\section{Longitudinal gap relaxation near $T_c$: a wrong derivation and its repair}

The derivation in Sec.~\ref{sec:wrong} is \textbf{wrong}. It lets the magnitude of the gap relax with the charge-imbalance time $\tau_{Q^*}$, and so arrives at the prefactor $4/\pi$ in place of $\pi^3/[7\zeta(3)]$, where $\zeta$ is Riemann's zeta function. The premises and integrals of Sec.~\ref{sec:model} are shared by the wrong derivation and the mended one.

\subsection{Model and conventions}\label{sec:model}

We take a spatially uniform, isotropic, weak-coupling BCS superconductor with a constant density of states $N_0$ per spin. There is no current, no magnetic field and no pair breaking, and the phonons stay at a bath temperature $T<T_c$. The gap $\Delta$ is real and positive. A quasiparticle state is labelled by its normal-state energy $\xi$, measured from the chemical potential of the condensate. Its energy and its charge, in units of the electron's charge $e$, are
\begin{equation}
E=\sqrt{\xi^2+\Delta^2},\qquad q=\frac{\xi}{E}.
\end{equation}
Integrals over $\xi$ run over the whole real axis unless limits are shown, and ``even'' and ``odd'' refer to $\xi\to-\xi$. With $k$ the Boltzmann constant, we write
\begin{equation}
f_0(E)=\frac{1}{e^{E/kT}+1},\qquad
w=-\frac{\partial f_0}{\partial E}=\frac{1}{4kT\cosh^2(E/2kT)},
\end{equation}
and use the abbreviations $x=\Delta/kT$ and $\epsilon=1-T/T_c$.

Inelastic collisions are described by one energy-independent time $\tau_E$, with $\Delta\tau_E\gg\hbar$. In this regime we take the occupations $f(\xi,t)$ as the dynamical variables and let the gap obey, at each instant,
\begin{equation}\label{eq:gap}
\frac{1}{\lambda}=\frac12\int_{-\xi_c}^{\xi_c}\frac{1-2f}{E}\,d\xi .
\end{equation}
Here $\lambda$ is the coupling constant, and the cutoff $\xi_c\gg kT_c$ is sent to infinity in convergent integrals. The departure from equilibrium at the instantaneous gap, and the charge imbalance in units of $2eN_0$, are
\begin{equation}\label{eq:g}
g=f-f_0\bigl(E(t)\bigr),\qquad Q^*=\int q\,g\,d\xi .
\end{equation}
The kinetic equation of the model, with a source $J$, is
\begin{equation}\label{eq:kin}
\frac{\partial f}{\partial t}=I+J,\qquad
I=-\frac{g-w\,q\,Q^*}{\tau_E}.
\end{equation}
The second term of $I$ makes the collisions conserve charge in the normal state, where $q^2=1$ and $\int w\,d\xi=1$. The even part of $g$ is the energy (longitudinal) mode, and the odd part is the charge (transverse) mode.

The pump is taken to leave, at $t=0$, a small even change $\delta f$ of the occupations, and $J=0$ afterwards. Equation~\eqref{eq:kin} keeps an even distribution even. The electron number is proportional to $\int[1-q(1-2f)]\,d\xi$ over the band, and $q(1-2f)$ is then odd, so the chemical potential does not move. The probe signal is taken to be proportional to the gap change $\delta\Delta(t)$, with $|\delta\Delta|\ll\Delta$. We seek its decay time $\tau_\Delta$. In linearised equations, $\Delta$, $E$, $q$ and $w$ denote equilibrium values at $T$.

Three dimensionless integrals occur:
\begin{equation}\label{eq:ABC}
A=\frac12\int\frac{\Delta^2}{E^3}\tanh\frac{E}{2kT}\,d\xi,\qquad
B=\int w\,\frac{\Delta^2}{E^2}\,d\xi,\qquad
C=\int w\,q^2\,d\xi .
\end{equation}
The $\xi$ derivative of $q\tanh(E/2kT)$ is $(\Delta^2/E^3)\tanh(E/2kT)+2wq^2$, and the function itself runs from $-1$ to $1$. Together with $q^2+\Delta^2/E^2=1$ this gives
\begin{equation}\label{eq:sum}
A+C=1,\qquad \int w\,d\xi=B+C=1-D,\qquad D\equiv A-B .
\end{equation}

Subtracting from Eq.~\eqref{eq:gap} its equilibrium form at $T_c$ eliminates $\lambda$:
\begin{equation}\label{eq:gapg}
\ln\frac{T_c}{T}-L(x)=\int\frac{g}{E}\,d\xi,
\end{equation}
where
\begin{equation}\label{eq:L}
L(x)=\frac12\int\left[\frac{\tanh(\xi/2kT)}{\xi}-\frac{\tanh(E/2kT)}{E}\right]d\xi .
\end{equation}
Differentiation under the integral shows that $x\,dL/dx=D$.

To expand these functions we insert the partial-fraction series
\begin{equation}
\frac{\tanh(z/2)}{z}=4\sum_{n=0}^\infty\frac{1}{\nu_n^2+z^2},\qquad \nu_n=(2n+1)\pi,
\end{equation}
with $z=E/kT$, and integrate term by term. The sums $\sum\nu_n^{-2}=1/8$ and $\sum\nu_n^{-3}=7\zeta(3)/(8\pi^3)$ then give
\begin{equation}\label{eq:Lser}
L=2\pi\sum_{n=0}^\infty\left[\frac{1}{\nu_n}-\frac{1}{\sqrt{\nu_n^2+x^2}}\right]=bx^2+O(x^4),\qquad b=\frac{7\zeta(3)}{8\pi^2},
\end{equation}
\begin{equation}\label{eq:Dser}
D=2\pi x^2\sum_{n=0}^\infty\frac{1}{(\nu_n^2+x^2)^{3/2}}=2bx^2+O(x^4),
\end{equation}
\begin{equation}\label{eq:Aser}
A=\frac{\pi x}{4}-2\pi x^2\sum_{n=0}^\infty\frac{1}{\nu_n^2\sqrt{\nu_n^2+x^2}}=\frac{\pi x}{4}-2bx^2+O(x^4).
\end{equation}
In equilibrium $g=0$, and Eqs.~\eqref{eq:gapg} and \eqref{eq:Lser} yield the Ginzburg--Landau gap at leading order in $\epsilon$,
\begin{equation}\label{eq:GLgap}
\Delta=kT_c\sqrt{\epsilon/b}=3.06\,kT_c\sqrt{\epsilon}.
\end{equation}
Since $\epsilon\simeq bx^2$, replacing $T$ by $T_c$ in $x$ is a relative change of order $x^2$.

\subsection{The wrong attempt}\label{sec:wrong}

\textbf{This attempt contains one false step, and its answer is wrong.}

\emph{Step 1: tie the gap to the excess quasiparticles.} We vary Eq.~\eqref{eq:gap} at fixed $\xi$, using $\delta E=(\Delta/E)\,\delta\Delta$ and $1-2f_0=\tanh(E/2kT)$. The result is
\begin{equation}\label{eq:S}
A\,\frac{\delta\Delta}{\Delta}=-S,\qquad S\equiv\int\frac{\delta f}{E}\,d\xi .
\end{equation}
Excess quasiparticles lower the gap, and $\delta\Delta$ has the same time dependence as $S$.

\emph{Step 2: obtain a relaxation time from the collision term.} We multiply $I$ by $q$ and integrate. With Eq.~\eqref{eq:sum},
\begin{equation}\label{eq:Qrate}
\int q\,I\,d\xi=-\frac{(1-C)\,Q^*}{\tau_E}=-\frac{A\,Q^*}{\tau_E}.
\end{equation}
Under stationary injection this loss balances $\int qJ\,d\xi$. The charge-imbalance time, defined as the stored imbalance divided by the injection rate, is therefore
\begin{equation}\label{eq:tauQ}
\tau_{Q^*}=\frac{\tau_E}{A}\simeq\frac{4}{\pi}\,\frac{kT_c}{\Delta}\,\tau_E\qquad(x\ll1).
\end{equation}

\emph{Step 3: apply that time to the excess.} The attempt reads $\tau_{Q^*}$ as the lifetime of any excess of quasiparticles and writes
\begin{equation}\label{eq:fault}
\frac{dS}{dt}=-\frac{S}{\tau_{Q^*}}\qquad\text{(wrong)}.
\end{equation}

\emph{Step 4: read off the answer.} Equations~\eqref{eq:S} and \eqref{eq:fault} make $\delta\Delta$ decay exponentially. By Eqs.~\eqref{eq:tauQ} and \eqref{eq:GLgap}, the decay time near $T_c$ would be
\begin{equation}\label{eq:wrong}
\tau_{\mathrm w}=\frac{4}{\pi}\,\frac{kT_c}{\Delta}\,\tau_E
=0.416\,\frac{\tau_E}{\sqrt{\epsilon}}\qquad\text{(wrong as a value of $\tau_\Delta$)}.
\end{equation}

\subsection{The symptom}\label{sec:symptom}

Equation~\eqref{eq:wrong} has the dimension of a time, is proportional to $\tau_E$ and grows as $\epsilon^{-1/2}$. The correct result, Eq.~\eqref{eq:right} below, has the same three properties, so none of them exposes the error.

The first warning comes from parity. The pump leaves an even $g$, while $q$ is odd, so $Q^*=0$ throughout the recovery. Equation~\eqref{eq:Qrate} then reads $0=0$. The attempt has taken its time scale from a quantity that the pump does not excite.

The decisive symptom is a contradiction with the kinetic equation, and a single initial state suffices to show it. Let the pump leave the quasiparticles in a Fermi distribution at $T+\delta T$, with the equilibrium gap of that temperature and $0<\delta T\ll T_c-T$. This state is even and satisfies Eq.~\eqref{eq:gap}. Its departure from the bath distribution at the same gap is
\begin{equation}
g=w\,E\,\frac{\delta T}{T}.
\end{equation}
We insert this in Eq.~\eqref{eq:kin}, divide by $E$ and integrate. The factor $E$ cancels, and Eq.~\eqref{eq:sum} gives the initial slope
\begin{equation}\label{eq:slope}
\left.\frac{dS}{dt}\right|_{0}=-\frac{1-D}{\tau_E}\,\frac{\delta T}{T}\simeq-\frac{\delta T}{T_c\,\tau_E}.
\end{equation}

The attempt makes its own prediction for this slope. Equation~\eqref{eq:GLgap} gives $\delta\Delta/\Delta\simeq-\delta T/(2\epsilon T_c)$, so that $S\simeq A\,\delta T/(2\epsilon T_c)$ by Eq.~\eqref{eq:S}. Equation~\eqref{eq:fault} then demands
\begin{equation}\label{eq:badslope}
\left.\frac{dS}{dt}\right|_{0}\simeq-\frac{A^2}{2\epsilon}\,\frac{\delta T}{T_c\,\tau_E}\qquad\text{(wrong)}.
\end{equation}
Agreement with Eq.~\eqref{eq:slope} would require $A^2/2\epsilon\to1$ as $x\to0$. With $A\simeq\pi x/4$ and $\epsilon\simeq bx^2$, the limit is instead
\begin{equation}\label{eq:r}
r=\frac{\pi^2}{32\,b}=\frac{\pi^4}{28\,\zeta(3)}=2.89.
\end{equation}
The attempt thus removes the excess $r$ times as fast as its own collision term does. The mismatch survives the limit $x\to0$, so higher orders in $x$ cannot repair it.

\subsection{The faulty line}

The faulty line is Eq.~\eqref{eq:fault}. Steps 1 and 2 are correct, but they concern different moments of the distribution: $S$ has the even weight $1/E$, and $Q^*$ has the odd weight $\xi/E$. A rate found for one moment does not carry over to the other.

In the charge mode, the term $-g/\tau_E$ removes charge at the rate $Q^*/\tau_E$, and the term $wqQ^*/\tau_E$ returns the fraction $C$ of it. The time $\tau_{Q^*}$ is long near $T_c$ because $1-C=A$ tends to zero. This returning term is odd. Its integral with the weight $1/E$ vanishes, so it has no effect on $S$.

The energy mode has a different returning term, contained in the definition of $g$. Collisions drive $f$ towards the Fermi function of the \emph{instantaneous} energies. A lowered gap lowers these energies and raises the target occupations, and so part of the excess is regenerated while it decays. Equation~\eqref{eq:fault} omits this feedback and puts the returned fraction of the charge mode in its place.

\subsection{The mended derivation}

Linearising Eq.~\eqref{eq:g} gives $g=\delta f+w(\Delta/E)\,\delta\Delta$. With $Q^*=0$, the kinetic equation of the energy mode is
\begin{equation}\label{eq:Lmode}
\frac{\partial\,\delta f}{\partial t}=-\frac{1}{\tau_E}\left(\delta f+w\,\frac{\Delta}{E}\,\delta\Delta\right).
\end{equation}
We integrate it with the weight that the gap equation prescribes, $1/E$, and eliminate $\delta\Delta$ by Eq.~\eqref{eq:S}:
\begin{equation}\label{eq:mended}
\frac{dS}{dt}=-\frac{1}{\tau_E}\left(S+B\,\frac{\delta\Delta}{\Delta}\right)
=-\frac{1}{\tau_E}\left(1-\frac{B}{A}\right)S .
\end{equation}
This line replaces Eq.~\eqref{eq:fault}. The returned fraction is $B/A$, where the attempt had $C$. The equation closes on $S$, so for any small even initial $\delta f$ the gap recovers as a single exponential,
\begin{equation}\label{eq:full}
\delta\Delta(t)=\delta\Delta(0)\,e^{-t/\tau_\Delta},\qquad
\tau_\Delta=\frac{A}{A-B}\,\tau_E=\frac{A}{D}\,\tau_E .
\end{equation}
Both $B$ and $D$ are positive, by Eqs.~\eqref{eq:ABC} and \eqref{eq:Dser}, and hence $\tau_\Delta>\tau_E$. Inserting this $\delta\Delta(t)$ in Eq.~\eqref{eq:Lmode} gives the distribution,
\begin{equation}
\delta f(\xi,t)=\delta f(\xi,0)\,e^{-t/\tau_E}
-\frac{A}{B}\,\frac{w\Delta}{E}\,\delta\Delta(0)\left(e^{-t/\tau_\Delta}-e^{-t/\tau_E}\right).
\end{equation}
The two terms that decay with $\tau_E$ cancel in $S$, by Eq.~\eqref{eq:S} at $t=0$, and do not appear in the probe signal.

Near $T_c$, Eqs.~\eqref{eq:Dser} and \eqref{eq:Aser} give $A/D\simeq\pi/(8bx)$. The longitudinal relaxation time is therefore
\begin{equation}\label{eq:right}
\tau_\Delta\simeq\kappa\,\frac{kT_c}{\Delta}\,\tau_E,\qquad
\kappa=\frac{\pi^3}{7\zeta(3)}=3.68,
\end{equation}
or, with the gap of Eq.~\eqref{eq:GLgap},
\begin{equation}
\tau_\Delta\simeq\frac{\pi^2}{\sqrt{56\,\zeta(3)}}\,\frac{\tau_E}{\sqrt{\epsilon}}
=1.20\,\tau_E\left(1-\frac{T}{T_c}\right)^{-1/2}.
\end{equation}
The premises $\Delta\tau_E\gg\hbar$ and $x\ll1$ confine this inverse square-root law to the window
\begin{equation}\label{eq:window}
\epsilon_*\ll\epsilon\ll b,\qquad \epsilon_*=b\left(\frac{\hbar}{kT_c\,\tau_E}\right)^2 .
\end{equation}

The same result follows in Ginzburg--Landau form. In terms of $g$, Eq.~\eqref{eq:Lmode} reads $\partial_t g+g/\tau_E=w(\Delta/E)\,d\Delta/dt$. For $x\ll1$ the slow decay has $\tau_\Delta\gg\tau_E$, so at leading order we drop $\partial_t g$ and obtain $\int(g/E)\,d\xi=(\tau_EB/\Delta)\,d\Delta/dt$. With $B\simeq\pi x/4$, Eq.~\eqref{eq:gapg} becomes
\begin{equation}\label{eq:TDGL}
\frac{\pi\tau_E}{4kT_c}\,\frac{d\Delta}{dt}=\epsilon-b\left(\frac{\Delta}{kT_c}\right)^2 .
\end{equation}
Linearising about the equilibrium gap gives the rate $8b\Delta/(\pi kT_c\tau_E)$, which is the inverse of Eq.~\eqref{eq:right}. The factor $7\zeta(3)$ enters through the restoring term on the right. The prefactor $4/\pi$ of Eq.~\eqref{eq:tauQ} follows from $A\simeq\pi x/4$ alone.

The mended result passes the test of Sec.~\ref{sec:symptom} without any expansion in $x$. Varying the equilibrium relation $\ln(T_c/T)=L(x)$, with $x\,dL/dx=D$, gives
\begin{equation}\label{eq:thermal}
\frac{\delta\Delta}{\Delta}=-\frac{1-D}{D}\,\frac{\delta T}{T}.
\end{equation}
Equations~\eqref{eq:S} and \eqref{eq:full} then yield $-S/\tau_\Delta=-(1-D)\,\delta T/(T\tau_E)$, which is the slope in Eq.~\eqref{eq:slope}.

\subsection{Size of the error for a film in a pump--probe measurement}

At leading order the ratio of the correct time to the wrong one is $\tau_\Delta/\tau_{\mathrm w}=\pi\kappa/4=r$, the factor found in Eq.~\eqref{eq:r}. The attempt underestimates the recovery time by 65\%, whatever the values of $T_c$ and $\tau_E$. Keeping the next term of Eq.~\eqref{eq:Aser} gives
\begin{equation}\label{eq:next}
\frac{\tau_\Delta}{\tau_E}=\frac{\kappa}{x}-1+O(x),\qquad
\frac{\tau_{Q^*}}{\tau_E}=\frac{4}{\pi x}+\frac1r+O(x),
\end{equation}
and
\begin{equation}\label{eq:ratio}
\frac{\tau_\Delta}{\tau_{Q^*}}=\frac{A^2}{D}=r-\frac{\pi x}{2}+O(x^2).
\end{equation}
The ratio of the two times thus approaches $r$ from below as $T\to T_c$.

We represent the Nb film by a model film that obeys the premises of Sec.~\ref{sec:model}, with an assumed $T_c$ of 9 K and an assumed $\tau_E$ of 200 ps. The numbers that follow belong to this model and are not measured properties of niobium. The lower scale of the window~\eqref{eq:window} corresponds to $T_c-T=\epsilon_*T_c$, which is 0.017 mK.

Table~\ref{tab:error} lists three working points. For each chosen $x$ the temperature is $T=T_c\,e^{-L(x)}$ and the gap is $\Delta=xkT$, with $L$, $A$ and $B$ evaluated by quadrature of Eqs.~\eqref{eq:L} and \eqref{eq:ABC}. At each point $\Delta\tau_E/\hbar$ exceeds 20, and $\tau_{\mathrm w}$ is less than half of the unexpanded $\tau_\Delta$.

The correct recovery time $\tau_\Delta$ is compared with the wrong time $\tau_{\mathrm w}$ and the charge-imbalance time $\tau_{Q^*}$ in the figure, as functions of $x$ for the model film with $T_c=9$ K and $\tau_E=200$ ps. On the logarithmic axes the two leading-order results, Eqs.~\eqref{eq:right} and \eqref{eq:wrong}, run parallel, a factor $r=2.89$ apart. As $x$ decreases, the unexpanded $\tau_\Delta$ approaches the upper one and $\tau_{Q^*}$ the lower one, so the error does not shrink on approaching $T_c$.

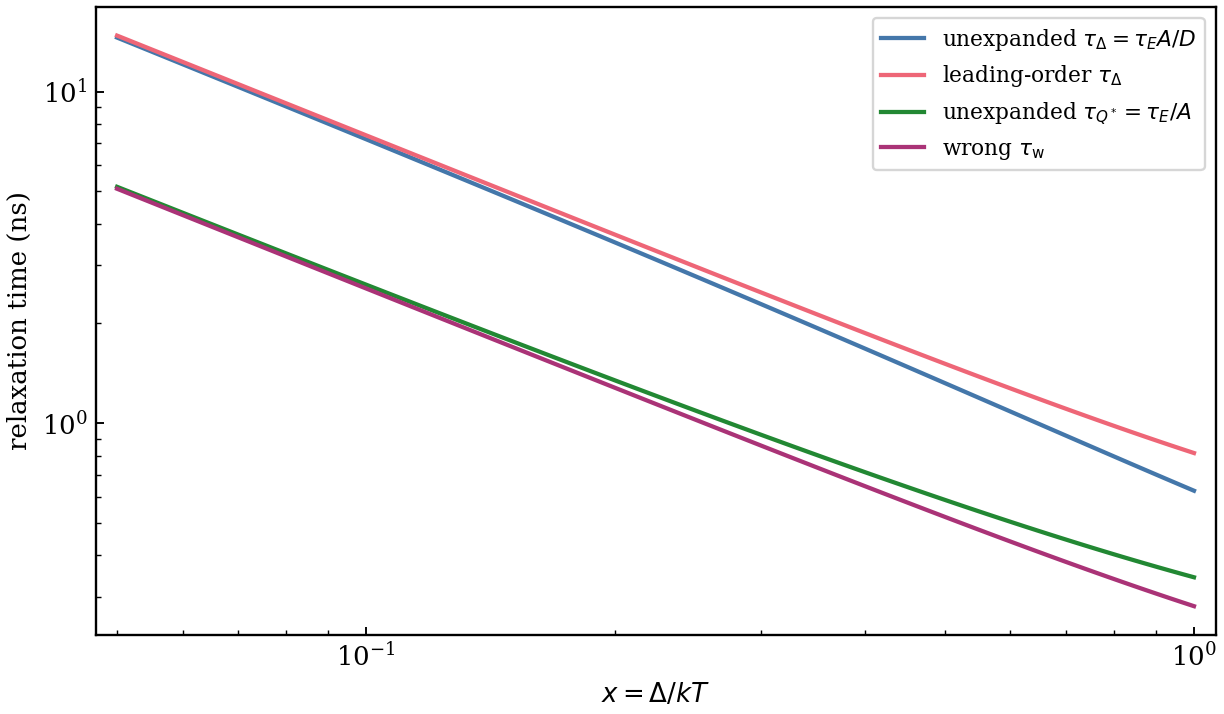

\begin{table}[h]
\centering
\caption{Wrong and correct recovery times of the model film.}\label{tab:error}
\begin{tabular}{lccc}
\hline
$x=\Delta/kT$ & 0.1 & 0.2 & 0.4 \\
\hline
$T_c-T$ (mK) & 9.58 & 38.2 & 150 \\
$\Delta$ (meV) & 0.0775 & 0.154 & 0.305 \\
$\Delta\tau_E/\hbar$ & 23.5 & 46.9 & 92.7 \\
Wrong $\tau_{\mathrm w}$, Eq.~\eqref{eq:wrong} (ns) & 2.55 & 1.28 & 0.647 \\
Leading-order $\tau_\Delta$, Eq.~\eqref{eq:right} (ns) & 7.38 & 3.70 & 1.87 \\
Unexpanded $\tau_\Delta=\tau_EA/D$ (ns) & 7.18 & 3.51 & 1.68 \\
Unexpanded $\tau_{Q^*}=\tau_E/A$ (ns) & 2.62 & 1.35 & 0.713 \\
$\tau_\Delta/\tau_{Q^*}=A^2/D$ & 2.74 & 2.60 & 2.36 \\
\hline
\end{tabular}
\end{table}

Take the middle point, and a pump that raises the quasiparticle temperature by 2 mK, less than a tenth of $T_c-T$. By Eq.~\eqref{eq:thermal} the gap drops by 2.6\%, and by Eq.~\eqref{eq:full} it recovers with a time constant of 3.51 ns. At a delay equal to that time the signal retains 36.8\% of its initial value, whereas Eq.~\eqref{eq:wrong} predicts 6.4\%.

Suppose next that the following pump pulse is to arrive when the signal has fallen to a fraction 0.01 of its initial value. Equation~\eqref{eq:wrong} sets the waiting time at 5.89 ns. At that moment a fraction 0.19 of the signal remains, and the wait actually required is 16.1 ns.

Finally, let the decay time of 3.51 ns be used to infer $\tau_E$, with $\Delta$ and $T_c$ known. Inverting the correct leading-order formula~\eqref{eq:right} gives 189 ps. Including the constant term of Eq.~\eqref{eq:next}, in the form $\tau_\Delta=(\kappa kT_c/\Delta-1)\,\tau_E$, gives 200.3 ps, within one percent of the model's 200 ps. Inverting the wrong formula~\eqref{eq:wrong} gives 548 ps, which is 2.74 times the inelastic time of the model film.